# Why more terms spoil a smooth band

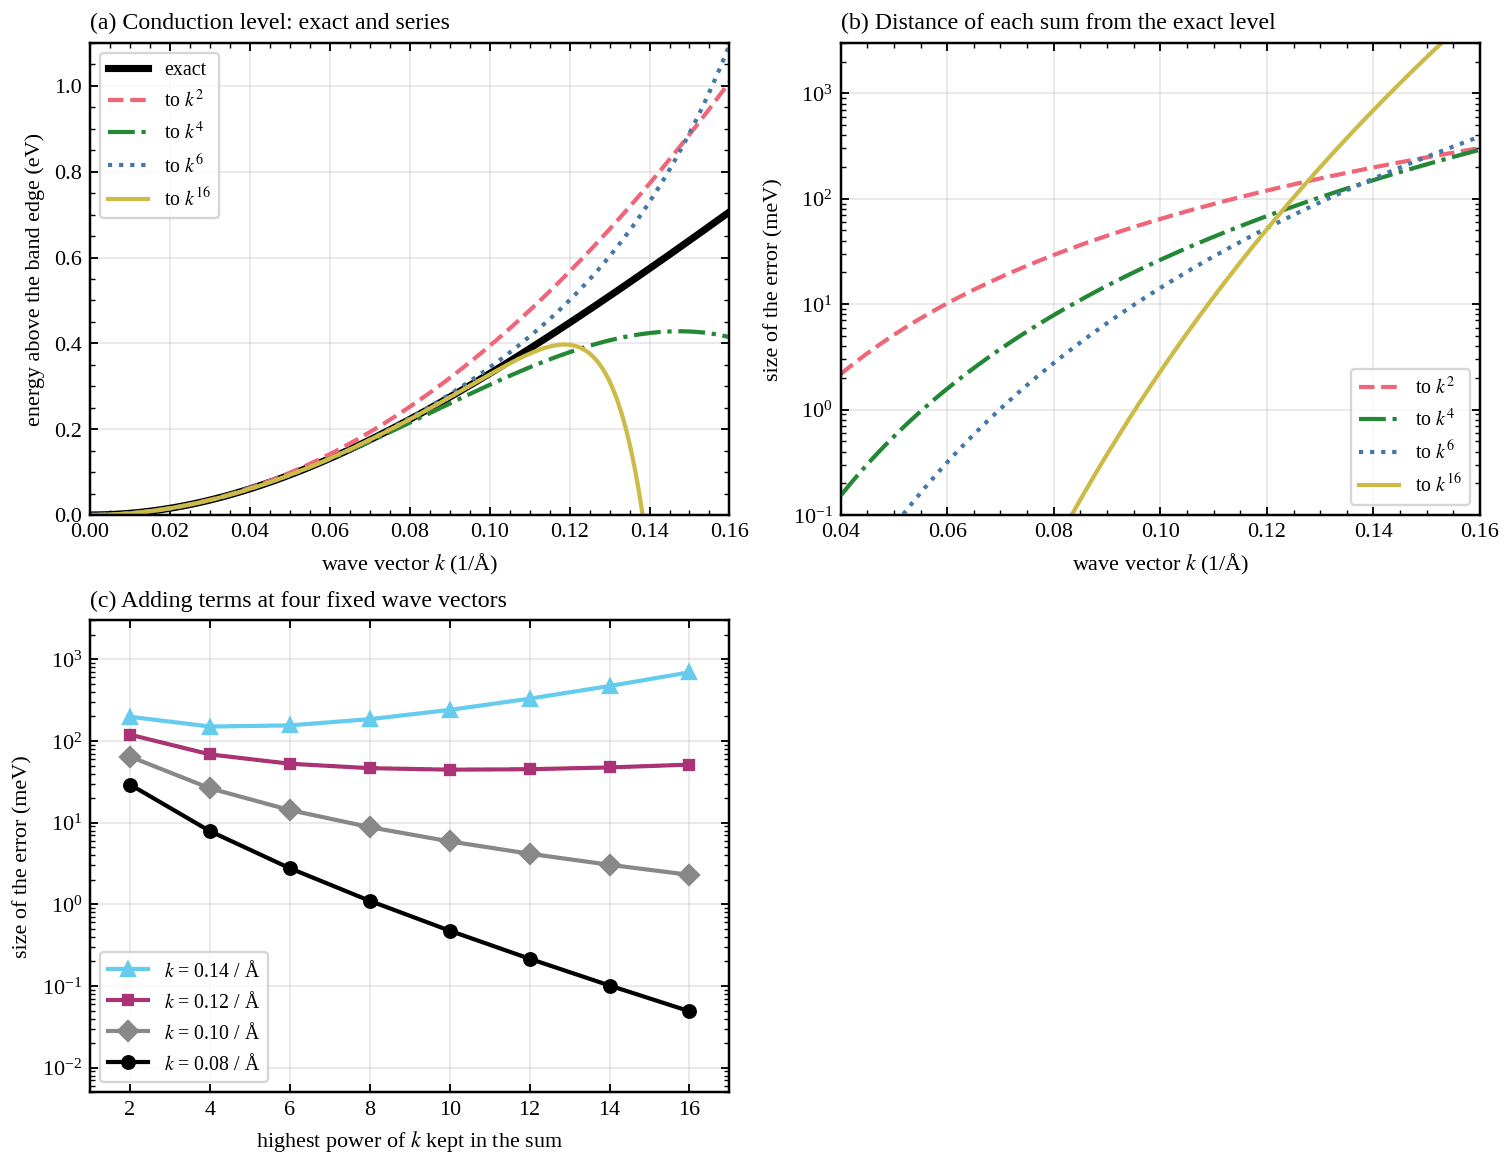

Many people expect the Taylor series of a smooth curve to improve with every term added. The black curve in panel (a) is as smooth as one could ask, yet the sum to $k^{16}$ turns over and dives through zero. The cause lies at wave vectors that the axis cannot show.

**Step 1: two levels.** The black curve is the conduction level of a five-level k·p model of a semiconductor with a gap $E_g = 1.63$ eV. It is exact for that model, not for a real crystal. Keep only the conduction level and one valence level, coupled by $Pk$ with $P = 8.575$ eV Å. The energy $\varepsilon$ above the band edge then obeys $\varepsilon(\varepsilon + E_g) = P^2k^2$, so

$$\varepsilon = -\frac{E_g}{2} + \sqrt{\frac{E_g^2}{4} + P^2k^2}.$$

This gives the black curve's character: a parabola at small $k$, then a straighter climb.

**Step 2: find the singularity.** For real $k$ the square root never vanishes, so the curve has no kink. But the series is in powers of $k^2$, and $k^2$ may be negative. At $k^2 = -E_g^2/4P^2$ the root is zero and the two levels merge. A power series converges only out to its nearest singularity, in every direction alike. A merger at negative $k^2$ therefore limits the series at positive $k^2$ too, at

$$k_c = \frac{E_g}{2P} = \frac{1.63}{2 \times 8.575} \approx 0.095\ \text{Å}^{-1}.$$

In the five-level model, part of the coupling goes to a deeper valence level, and the same search gives $k_c \approx 0.105$ Å⁻¹. Follow the black curve through that value: nothing happens there.

Imaginary $k$ has a physical meaning: it describes waves that decay inside the gap, as in tunnelling. The place where the conduction and valence branches join there sets the limit for the series of the travelling states.

**Step 3: the signs.** Because the singularity sits at negative $k^2$, the terms alternate in sign. In panel (a) the sums to $k^2$ and $k^6$ run above the black curve, while those to $k^4$ and $k^{16}$ fall below it. The dive is the eighth term, which is negative, overwhelming the rest.

**Step 4: the rate.** Each further term brings another factor $k^2$, so the factor by which the error changes per added term should also scale as $k^2$. Test this in panel (c). The last two grey diamonds lie near 3 and 2.3 meV, a factor of about 0.77. Going from $k = 0.10$ to $0.14$ Å⁻¹ multiplies it by $1.4^2 = 1.96$, which predicts growth by about 1.5. Compare the last two light blue triangles. The same extra term that helps at one wave vector does harm at the other.

**Step 5: why failure begins with success.** The magenta squares belong to $k = 0.12$ Å⁻¹, beyond the limit, yet their error first falls. For a square-root singularity, the size of term $n$ (the one in $k^{2n}$) relative to the term before it is approximately

$$\frac{k^2}{k_c^2}\left(1 - \frac{3}{2n}\right).$$

The bracket holds the early terms down. At $k = 0.12$ Å⁻¹ the prefactor is about 1.31, and the product passes 1 between $n = 6$ and $n = 7$. The terms shrink as far as $k^{12}$, then grow without end. Since the error of an alternating sum is roughly set by the first term left out, the best sum stops just before the smallest term. Check that against the lowest magenta square.

At $k = 0.14$ Å⁻¹ the prefactor is about 1.78, and the smallest term is already the one in $k^6$. The lowest triangle should move left accordingly, and it does.

**What to expect instead.** Early improvement does not prove convergence. Below $k_c$, more terms eventually buy any accuracy you want, though slowly near the limit, as the grey diamonds show. Above it, each $k$ has a best order and an error that no longer sum can beat. In panel (b), the steep yellow curve shows both sides of the bargain: by far the smallest error at the left, by far the largest at the right. To go further out, diagonalise the matrix: its eigenvalue keeps the square root that the series tries to replace by powers.

Timing: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
